Tuning the coexistence slope near a liquid–liquid critical point

Take a Jagla-type fluid, with a hard core, a repulsive ramp and an attractive well. Its potential is modified so that the slope s = dP/dT of the liquid–liquid coexistence line can be tuned through zero. How do the compressibility κ_T, the expansivity α_P and the heat capacity C_P respond when the slope, the state point or the field mixing changes? We represent the fluid by a scaling equation of state with s as a free parameter; all numbers belong to this model.

Fields and responses

The Gibbs energy G, volume V, entropy S and C_P are per particle, and the subscript c marks critical values. Define

t = (T − T_c)/T_c,  p = (P − P_c)V_c/(k_B T_c),  σ = sV_c/k_B.

The ordering field h₁ and the thermal field h₂ are taken to be linear:

h₁ = p − σt,  h₂ = t + bp,

with mixing coefficient b and 1 + σb > 0. Write G/(k_B T_c) = g_reg − f(h₁, h₂), where g_reg is smooth and f is even in h₁. Let φᵢ = ∂f/∂hᵢ and χᵢⱼ = ∂φᵢ/∂hⱼ.

The line h₁ = 0 is the coexistence line for h₂ < 0 and, by definition, the Widom line for h₂ > 0. Across coexistence φ₂ is continuous while φ₁ jumps by some amount j. Then V jumps by −V_c j and S by −k_B σj, and the entropy jump divided by the volume jump is s, as Clapeyron's equation requires.

Let K, A and C denote the singular parts, those due to f, of Vκ_T k_B T_c/V_c², Vα_P T_c/V_c and C_P T_c/(k_B T). They equal ∂²f/∂p², −∂²f/∂t∂p and ∂²f/∂t². With ∂/∂p = ∂/∂h₁ + b ∂/∂h₂ and ∂/∂t = −σ ∂/∂h₁ + ∂/∂h₂,

K = χ₁₁ + 2bχ₁₂ + b²χ₂₂
A = σχ₁₁ + (σb − 1)χ₁₂ − bχ₂₂
C = σ²χ₁₁ − 2σχ₁₂ + χ₂₂.  (1)

The equation of state

We use the linear parametric model, with both amplitudes assumed to be 1 and assumed exponents β = 0.325 and γ = 1.24. Then α = 2 − 2β − γ = 0.11 and Δ = β + γ = 1.565. For r ≥ 0 and −1 ≤ θ ≤ 1,

h₁ = r^Δ θ(1 − θ²),  h₂ = r(1 − B²θ²),
φ₁ = r^β θ,  φ₂ = r^(1−α) [c/(1 − α) − γ(1 − 2β)θ²/(2α)],

where B² = (γ − 2β)/[γ(1 − 2β)] = 1.36 and c = γ(γ − 1)/(2αB²) = 0.995. The Widom line is θ = 0, and the coexisting liquids are θ = ±1. With Q = 2γB² − 3 = 0.371, the chain rule gives

χ₁₁ = r^(−γ)/(1 + Qθ²)
χ₁₂ = −γθ r^(β−1)/(1 + Qθ²)
χ₂₂ = r^(−α) [c + γ²θ²/(1 + Qθ²)].  (2)

Each line of (2) carries one more factor r^(Δ−1) than the line above, and Δ > 1. As r → 0 with s ≠ 0, the χ₁₁ terms therefore dominate (1), so A/K → σ and C/K → σ². In physical units the strongly divergent parts obey the Pippard-type relations

α_P = sκ_T,  C_P = TVs²κ_T,  (3)

and all three diverge with exponent γ.

The baseline is the point t = 0.01 on the Widom line, with assumed σ = 0.5 and b = 0. For assumed T_c = 300 K and V_c = 0.03 nm³, this slope is s = 0.230 MPa/K. We keep b = 0 until change 5, so on the Widom line r = t and

K = t^(−γ),  A = σt^(−γ),  C = σ²t^(−γ) + ct^(−α).  (4)

Change 1: double, reverse or remove the slope

Reasoning. A temperature step dt changes h₁ as much as a pressure step −σ dt does. The strong part of each response thus carries one factor σ per temperature derivative. If we stay on the Widom line at fixed t, doubling σ should leave K unchanged, double A and multiply C by a little less than 4, because χ₂₂ does not grow. Reversing σ should flip the sign of A and leave K and C unchanged. At σ = 0, heating no longer changes h₁, so C should fall to χ₂₂.

Calculation. Equation (4) gives:

Baseline:  K = 302, A = 151, C = 77.2
Doubled:   K = 302, A = 302, C = 304
Reversed:  K = 302, A = −151, C = 77.2
Removed:   K = 302, A = 0, C = 1.65

Doubling multiplies C by 3.94. Horizontal coexistence leaves 2.14 % of the baseline C.

Change 2: move ten times closer to the critical point

Reasoning. Along the Widom line K grows by 10^γ = 17.4. The two terms of C in (4) are equal at

t× = (σ²/c)^(1/(γ−α)).

For t well below t×, C should grow by nearly the same factor as K. For σ = 0 it should grow by 10^α = 1.29. A slope that puts t× between the old and the new t should give an intermediate factor.

Calculation. The baseline slope has t× = 0.295, and C grows by 17.0. An assumed weak slope σ = 0.05 has t× = 0.00500, and C grows by 6.34. For σ = 0 the factor is 1.29.

Horizontal coexistence thus leaves C_P with the weak exponent α, while κ_T keeps γ. Any nonzero slope restores γ as t → 0, but halving the slope lowers t× by a factor of 3.41.

The bend in the weak-slope curve of C, near t× = 0.00500, marks where the slow t^(−α) growth of horizontal coexistence gives way to the steep t^(−γ) growth of K as t falls. The curves show K and C from (4) on logarithmic axes, along the Widom line with b = 0, for σ = 0.5, 0.05 and 0. The baseline slope has its t× above the plotted range, so its C runs nearly parallel to K.

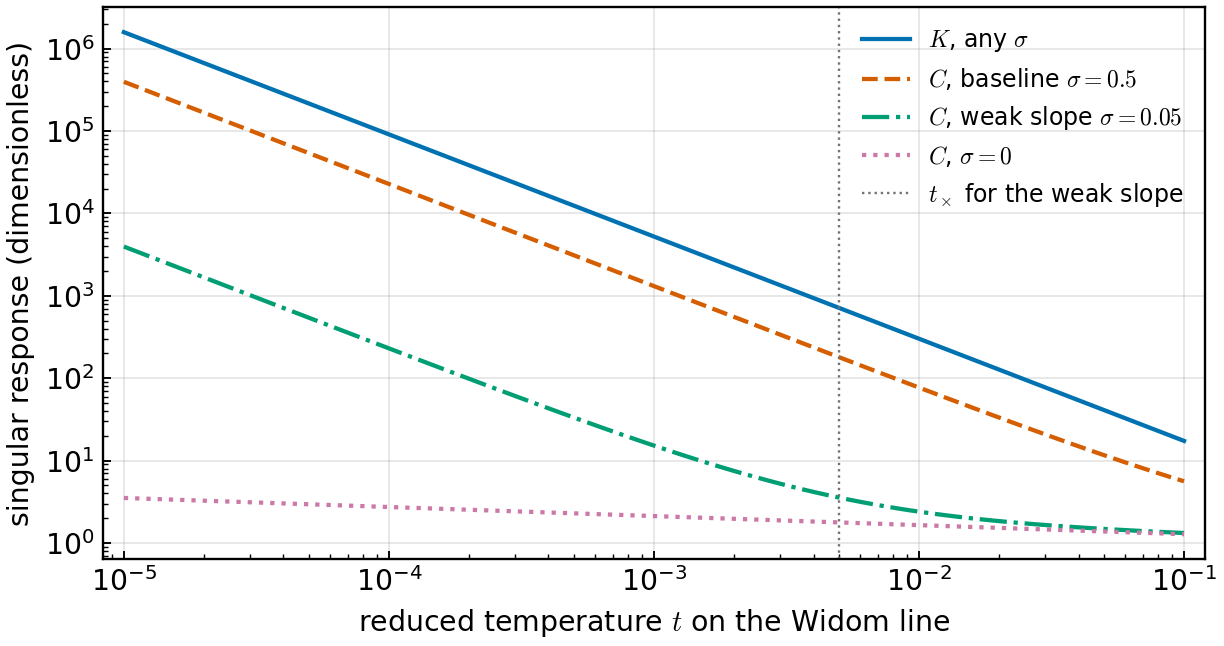

Change 3: halve the slope and locate the peaks

Reasoning. Scan the pressure along an isotherm with t > 0, and measure the distance from the Widom line by x = h₁/t^Δ. The function K = χ₁₁ peaks at x = 0. Since χ₁₂ is odd in x and negative for x > 0, it raises the high-pressure flanks of A and C when σ > 0. Its weight relative to χ₁₁ is 1/σ in A and 2/σ in C. The peak of C should therefore lie twice as far out as that of A, and halving σ should double both shifts.

For small x, equation (2) gives χ₁₁ ≈ t^(−γ)(1 − Dx²), with D = γB² + Q = 2.06, and χ₁₂ ≈ −γt^(β−1)x. Maximising A and C to leading order in t^(Δ−1)/σ gives

x_A = γt^(Δ−1)/(2σD),  x_C = 2x_A.  (5)

Calculation. We maximise the full expressions (1) numerically, with r = t/(1 − B²θ²). The predictions of (5) are in brackets.

Baseline:  x_A = 0.0445 (0.0447), x_C = 0.0895 (0.0894)
σ halved:  x_A = 0.0882 (0.0894), x_C = 0.179 (0.179)
t divided by 10:  x_A = 0.0122 (0.0122), x_C = 0.0243 (0.0243)

At the baseline the peak of C lies 9.16 kPa above the Widom line. For s ≠ 0 the shifts in x vanish as t^(Δ−1), so the maxima of K, |A| and C merge on the Widom line as t → 0.

Change 4: leave the Widom line at horizontal coexistence

Reasoning. For σ = 0, equation (5) does not apply, and C = χ₂₂. Interchanging derivatives of f gives, on the Widom line,

∂²χ₂₂/∂h₁² = ∂²χ₁₁/∂h₂² = γ(γ + 1)t^(−γ−2) > 0.

A small pressure step of either sign should therefore raise C, by the fraction γ(γ + 1)x²/(2c). For x = 0.1 this is 1.40 %.

Calculation. Equation (2) gives a rise of 1.36 % at that x. Farther out along the isotherm, C passes through two maxima at x = ±3.05, which stand 47 % above its value on the line. Since χ₂₂ is t^(−α) times a function of x, these two numbers are independent of t. For s = 0 the Widom line is a maximum of K but a local minimum of C along each isotherm.

Change 5: mix pressure into the thermal field

Reasoning. Keep σ = 0, stay on the Widom line p = 0, and switch on b > 0. A temperature step still leaves h₁ fixed, so C should not change. A pressure step now changes h₂ as well. With χ₁₂ = 0 on the line, (1) predicts a negative expansivity term A = −bC and an increase b²C in K.

Calculation. For an assumed b = 0.3 at t = 0.01, C stays at 1.65, A goes from 0 to −0.495, and K rises by 0.049 %. The expansivity now diverges with the weak exponent α. The ratio A/K still vanishes as t^(γ−α), in agreement with (3) at s = 0.